Three exposures of a three-photon resist, each shifting a two-beam fringe by a third of its period, leave fine lines on a strong uniform background. The curves are calculated for 300 fs pulses at 1030 nm, arriving at ±60° with untilted pulse fronts, and for a resist with a sharp threshold.

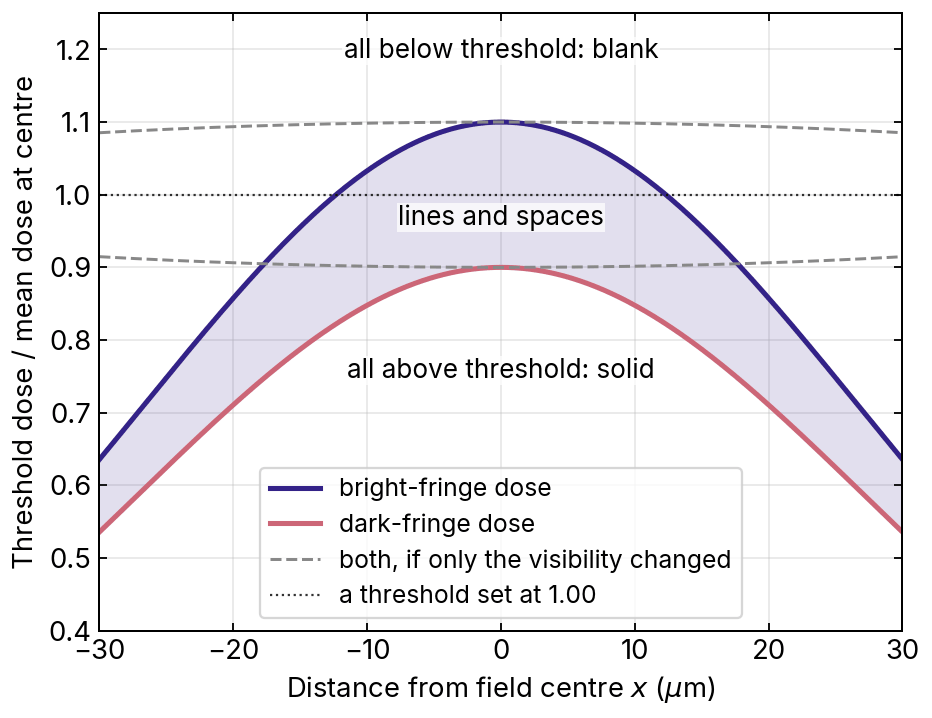

**1. With the threshold at 1.00, where do the lines end, and in what?**

They end where the dotted line leaves the shaded band, about 12 µm either side of centre. It leaves through the dark-blue curve, so even the bright fringes fall short of threshold and the resist is blank beyond.

**2. Poorer pulse overlap is usually expected to wash out the fringes. Does that set this limit?**

No. The dashed pair keeps the mean dose fixed and lets only the visibility change. The dotted line stays between them across the whole plot, so lines would print everywhere. The falling mean dose ends the field.

**3. Can 25% more dose in every exposure recover the edges?**

Only by sacrificing the middle. The threshold drops to $1/1.25=0.80$ on this scale. Follow that gridline outward from the centre: it starts below the salmon curve, in solid resist, and crosses the band only in two separate side strips. The widest unbroken field needs a threshold just above the salmon peak; its edges are where that level meets the dark-blue curve.

**4. Why does the background fall along with the modulation?**

Compare the band at centre and at 30 µm: its height halves, from 0.20 to 0.10, while its midline drops to about 0.59. The visibility there is still $0.05/0.59\approx0.085$, against 0.10 at centre.

The background is uniform in fringe phase, yet 90% of it at centre comes from terms that combine intensity from both pulses. For delay $\tau$ and intensity envelope $e^{-t^2/T^2}$, these terms decay as $e^{-2\tau^2/3T^2}$, and the modulation as $e^{-3\tau^2/4T^2}$. With exponents so close, visibility is a poor monitor of lost overlap here; the mean dose is a sensitive one.